# Helical gap of a hole quantum wire: parameters from conductance thresholds

## Problem

A model hole wire of the GaAs kind carries current in one spin-split subband. The field $B$ points along the wire. At $B_1=$ 4 T the linear conductance, as a function of the chemical potential $\mu$, runs through the plateaus 0, 2, 1, 2 in units of $e^2/h$. The readings below are made up for this exercise and rounded as data are. The zero of $\mu$ is arbitrary.

| Reading | Value | Standard uncertainty |
|---|---|---|
| $\mu_1$, step 0 → 2, at $B_1$ | 1.20 meV | 0.01 meV |
| $\mu_2$, step 2 → 1, at $B_1$ | 1.35 meV | 0.01 meV |
| $\mu_3$, step 1 → 2, at $B_1$ | 1.70 meV | 0.01 meV |
| $n_u$, holes per length at $\mu_3$ | 0.0350 nm⁻¹ | 0.0005 nm⁻¹ |
| $n_l$, holes per length at $\mu_2$ | 0.0265 nm⁻¹ | 0.0005 nm⁻¹ |
| $a_2$, width of the first plateau at $B_2=$ 8 T | 0.06 meV | $\sqrt2\,\times$ 0.01 meV |

The errors of the three thresholds, the two densities and $a_2$ are independent and include rounding. The fields carry no error.

(a) Derive the plateau sequence. [6 marks]
(b) Infer the spin–orbit energy, the effective mass, the spin–orbit coefficient and the g-factor from $\mu_1,\mu_2,\mu_3,n_u$. [7 marks]
(c) Derive and evaluate their standard uncertainties. [7 marks]
(d) Test the model with $n_l$ and $a_2$, and predict the field at which the first plateau of height 2 vanishes. [5 marks]

## Model and conventions

Hole energies count as positive into the valence band. The holes do not interact, the temperature is zero, and higher subbands lie above the energies considered. The subband is a pseudospin doublet with

$$H=\frac{\hbar^2k^2}{2m}+\alpha k\,\sigma_z+E_Z\,\sigma_x,\qquad E_Z=\tfrac12 g^*\mu_BB .$$

Here $m,\alpha,g^*>0$ do not depend on $B$. The pseudospin axis $z$ is set by the spin–orbit term, and the Zeeman term is perpendicular to it. The signs of $\alpha$ and $g^*$ do not affect the energies, so the positive choice fixes magnitudes. Define

$$E_{so}=\frac{m\alpha^2}{2\hbar^2},\qquad K=\frac{\hbar^2k^2}{2m},\qquad\text{so that}\quad \alpha^2k^2=4E_{so}K .$$

The band edge is uniform along the wire. The left contact fills every right-moving mode, the right contact absorbs each of them without reflection, and the same holds with left and right exchanged.

## (a) Bands and plateaus

**Bands.** Since $(\alpha k\sigma_z+E_Z\sigma_x)^2=\alpha^2k^2+E_Z^2$, the eigenvalues are

$$E_\pm(k)=\frac{\hbar^2k^2}{2m}\pm\sqrt{\alpha^2k^2+E_Z^2}.$$

**Conductance per mode.** A right-moving mode of velocity $v=\hbar^{-1}dE/dk$ contributes the net current

$$e\int\frac{dk}{2\pi}\,v\,(f_L-f_R)=\frac eh\int dE\,(f_L-f_R).$$

A small voltage $V$ shifts the two chemical potentials by $eV$ relative to each other, so each mode adds $e^2/h$ to the conductance. The task is to count right-moving modes at $E=\mu$.

**Counting.** Both bands together satisfy $(K-E)^2=4E_{so}K+E_Z^2$. The solutions are

$$K=E+2E_{so}\pm\sqrt{4E_{so}E+4E_{so}^2+E_Z^2},$$

with sum $2(E+2E_{so})$ and product $E^2-E_Z^2$. Each positive $K$ belongs to a pair $\pm k$ in one band. The bands are even in $k$, so the two members have opposite velocities. Away from thresholds the number of right-moving modes therefore equals the number of positive solutions $K$.

- For $|E|<E_Z$ the product is negative, and one solution is positive: one mode.
- For $E>E_Z$ the product and the sum are positive, and the square root is real: two modes.
- For $E<-E_Z$ the product is positive. Two positive solutions need a real square root and $E>-2E_{so}$. The root is real for $E\ge E_{min}$, where

$$E_{min}=-E_{so}-\frac{E_Z^2}{4E_{so}} .$$

If $E_Z<2E_{so}$, then $E_{min}+2E_{so}=(4E_{so}^2-E_Z^2)/(4E_{so})>0$. Two modes thus exist for $E_{min}<E<-E_Z$, and none below $E_{min}$. The sequence is 0, 2, 1, 2, and the dip has width $2E_Z$.

If $E_Z\ge2E_{so}$, the conditions $E<-E_Z$ and $E>-2E_{so}$ exclude each other. The sequence is 0, 1, 2.

**Role of the contacts.** Suppose instead that the band edge fell slowly towards the contacts, by more than $-E_Z-E_{min}$. A hole with $E<-E_Z$ in the middle of the wire would then have to cross a stretch where its energy above the local band origin lies between $-E_Z$ and $E_Z$. One right-moving mode exists there, so in the adiabatic limit at most one mode could pass. Such a fall would thus remove the first plateau of height 2.

**Helical character.** By the Hellmann–Feynman theorem, $\langle\sigma_z\rangle=\partial E_-/\partial(\alpha k)=-\alpha k/\sqrt{\alpha^2k^2+E_Z^2}$ in the lower band. It is odd in $k$: the two counter-propagating modes inside the gap have opposite pseudospin components along $z$. At $E=0$ the square root equals $K$, and hence

$$|\langle\sigma_z\rangle|=\sqrt{\frac{4E_{so}}{K_0}},\qquad K_0=2E_{so}+\sqrt{4E_{so}^2+E_Z^2}.$$

## (b) Inversion

**Energies.** The observed sequence selects $E_Z<2E_{so}$. The thresholds $\mu_1,\mu_2,\mu_3$ correspond to $E_{min},-E_Z,+E_Z$. Differences remove the arbitrary zero:

$$a=\mu_2-\mu_1=\frac{(2E_{so}-E_Z)^2}{4E_{so}},\qquad b=\mu_3-\mu_1=\frac{(2E_{so}+E_Z)^2}{4E_{so}} .$$

Both brackets are positive, so the square roots add to $\sqrt a+\sqrt b=2\sqrt{E_{so}}$. With $r=\sqrt{a/b}$,

$$E_{so}=\frac{b(1+r)^2}{4},\qquad E_Z=\frac{b-a}{2},\qquad g^*=\frac{b-a}{\mu_BB_1}.$$

**Mass.** At $E=E_Z$ the product of the two solutions $K$ vanishes. One solution is zero, and the other equals the sum, $K_u=4E_{so}+2E_Z=2b(1+r)$. The upper band is still empty, and the lower band is filled for $|k|<k_u$. One state per $k$ gives $n_u=2k_u/(2\pi)=k_u/\pi$, and therefore

$$m=\frac{\hbar^2k_u^2}{2K_u}=\frac{\pi^2\hbar^2n_u^2}{4b(1+r)} .$$

**Spin–orbit coefficient.** Inserting $m$ and $E_{so}$ in $\alpha=\hbar\sqrt{2E_{so}/m}$ gives

$$\alpha=\frac{\sqrt2\,b\,(1+r)^{3/2}}{\pi n_u}.$$

**Values.** The readings give $a=$ 0.150 meV, $b=$ 0.500 meV and $r=$ 0.548. Hence:

- $E_{so}=$ 0.299 meV
- $E_Z=$ 0.175 meV at $B_1$
- $g^*=$ 1.51
- $m=$ 0.298 $m_e$
- $\alpha=$ 12.4 meV nm

At the centre of the gap these parameters give $|\langle\sigma_z\rangle|=$ 0.990.

## (c) How the errors carry through

**General rule.** Let $f$ be an inferred quantity. To first order in the errors,

$$\frac{\delta f}{f}=x\,\frac{\delta a}{a}+y\,\frac{\delta b}{b}+\nu\,\frac{\delta n_u}{n_u},$$

where $x,y,\nu$ are the logarithmic derivatives of $f$ with respect to $a,b,n_u$. Both $a$ and $b$ contain $\mu_1$, so their errors are correlated. With independent threshold errors of standard uncertainty $\sigma$,

$$\langle\delta a^2\rangle=\langle\delta b^2\rangle=2\sigma^2,\qquad\langle\delta a\,\delta b\rangle=\sigma^2 .$$

Squaring and averaging gives

$$\left(\frac{\sigma_f}{f}\right)^2=2\sigma^2\left(\frac{x^2}{a^2}+\frac{xy}{ab}+\frac{y^2}{b^2}\right)+\nu^2\left(\frac{\sigma_n}{n_u}\right)^2 .$$

**Exponents.** From $r=\sqrt{a/b}$ follows $\delta r/r=\tfrac12(\delta a/a-\delta b/b)$. With $w=r/(1+r)$, the term $\ln(1+r)$ contributes $w/2$ to $x$ and $-w/2$ to $y$. The formulas of part (b) then yield the table.

| Quantity | $x$ | $y$ | $\nu$ | Relative uncertainty |
|---|---|---|---|---|
| $E_{so}$ | $w$ | $1-w$ | 0 | 4.5 % |
| $\alpha$ | $3w/4$ | $1-3w/4$ | −1 | 4.2 % |
| $m$ | $-w/2$ | $-1+w/2$ | 2 | 4.5 % |
| $g^*$ | $-a/(b-a)$ | $b/(b-a)$ | 0 | 4.0 % |

For $g^*$ the rule reduces to $\sigma_g/g^*=\sqrt2\,\sigma/(b-a)$, as expected for a difference of two thresholds.

**Results with uncertainties.**

- $E_{so}=$ (0.299 ± 0.014) meV
- $\alpha=$ (12.4 ± 0.52) meV nm
- $m=$ (0.298 ± 0.013) $m_e$
- $g^*=$ 1.51 ± 0.061

**Correlation of $m$ and $\alpha$.** An error of $n_u$ moves $m$ with exponent 2 and $\alpha$ with exponent −1, so it cancels in $m\alpha^2$. Treating $m$ and $\alpha$ as independent when forming $E_{so}$ would give a relative uncertainty of 9.6 % in place of 4.5 %. Propagation from $m$ and $\alpha$ to $E_{so}$ therefore has to include their covariance.

**Choice of field.** At fixed $\sigma$ the relative uncertainty of $g^*$ varies as $1/(b-a)=1/(2E_Z)$ and grows without bound as $B\to0$. A low field therefore leaves $g^*$ poorly determined.

**Which reading to improve.** In the variances of both $\alpha$ and $m$, the threshold term is larger than the density term for these data. Halving $\sigma$ thus reduces either uncertainty more than halving $\sigma_n$.

## (d) Tests and prediction

**Density at the lower gap edge.** At $E=-E_Z$ one solution $K$ is again zero, and the other is $K_l=4E_{so}-2E_Z=2br(1+r)$. The lower band is filled for $|k|<k_l$, so

$$\frac{n_l}{n_u}=\sqrt{\frac{K_l}{K_u}}=\sqrt r .$$

The exponents are $x=\tfrac14$, $y=-\tfrac14$, $\nu=1$. The prediction is $n_l=$ (0.0259 ± 6.6 × 10⁻⁴) nm⁻¹. It differs from the reading by 6.0 × 10⁻⁴ nm⁻¹, while the combined standard uncertainty of prediction and reading is 8.3 × 10⁻⁴ nm⁻¹. The two agree within one combined standard uncertainty.

**First plateau at the second field.** With $\rho=B_2/B_1$ the Zeeman energy becomes $\rho E_Z$. Inserting the inferred energies in the expression for the first plateau width gives

$$a_2=\frac{(2E_{so}-\rho E_Z)^2}{4E_{so}}=\frac b4D^2,\qquad D=(1+r)-\rho(1-r).$$

Since $dD/dr=1+\rho$, the exponents are $x=(1+\rho)r/D$, $y=1-x$, $\nu=0$. The prediction is $a_2=$ (0.0517 ± 0.011) meV. It differs from the reading by 0.0083 meV, and the combined standard uncertainty is 0.018 meV. This test is passed as well.

**End of the re-entrant sequence.** The first plateau of height 2 vanishes at $E_Z=2E_{so}$. At $B_1$ the ratio is $E_Z/(2E_{so})=(1-r)/(1+r)$, and $E_Z$ is proportional to $B$. Hence

$$B_c=B_1\,\frac{1+r}{1-r},\qquad x=-y=\frac{r}{1-r^2},\qquad \nu=0 .$$

The result is $B_c=$ (13.7 ± 0.90) T, with $m$, $\alpha$ and $g^*$ constant up to that field as the model assumes. For $B\ge B_c$ the model gives the sequence 0, 1, 2.

The field $B$ is varied in the plot of the conductance thresholds, with $E_{so}=$ 0.299 meV and $g^*=$ 1.51 held fixed. The first plateau of height 2 lies between the band bottom and $-E_Z$; it narrows with increasing field and closes at $B_c$, where the two curves merge. The region of height 1 between $-E_Z$ and $+E_Z$ widens in proportion to $B$.

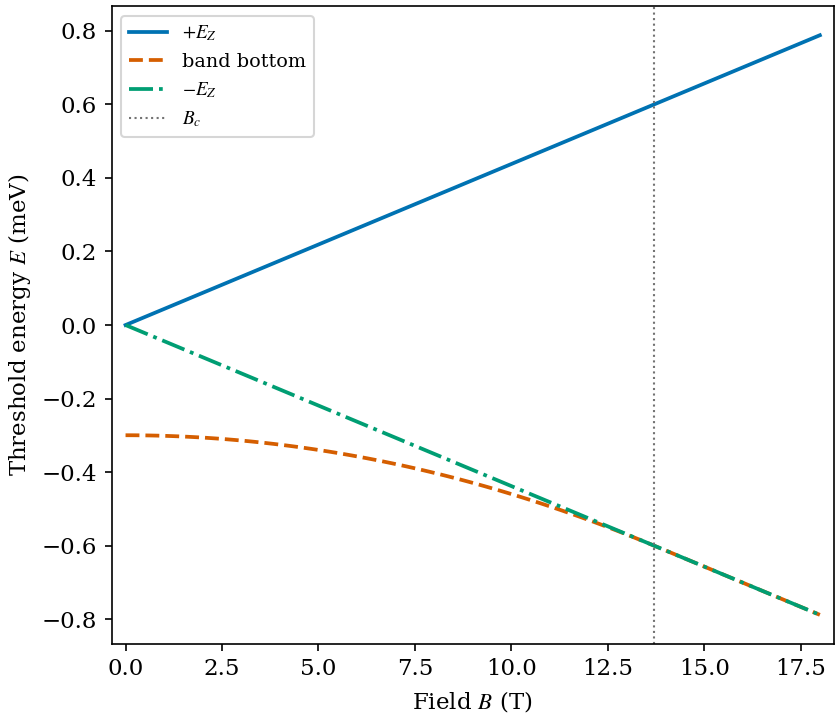

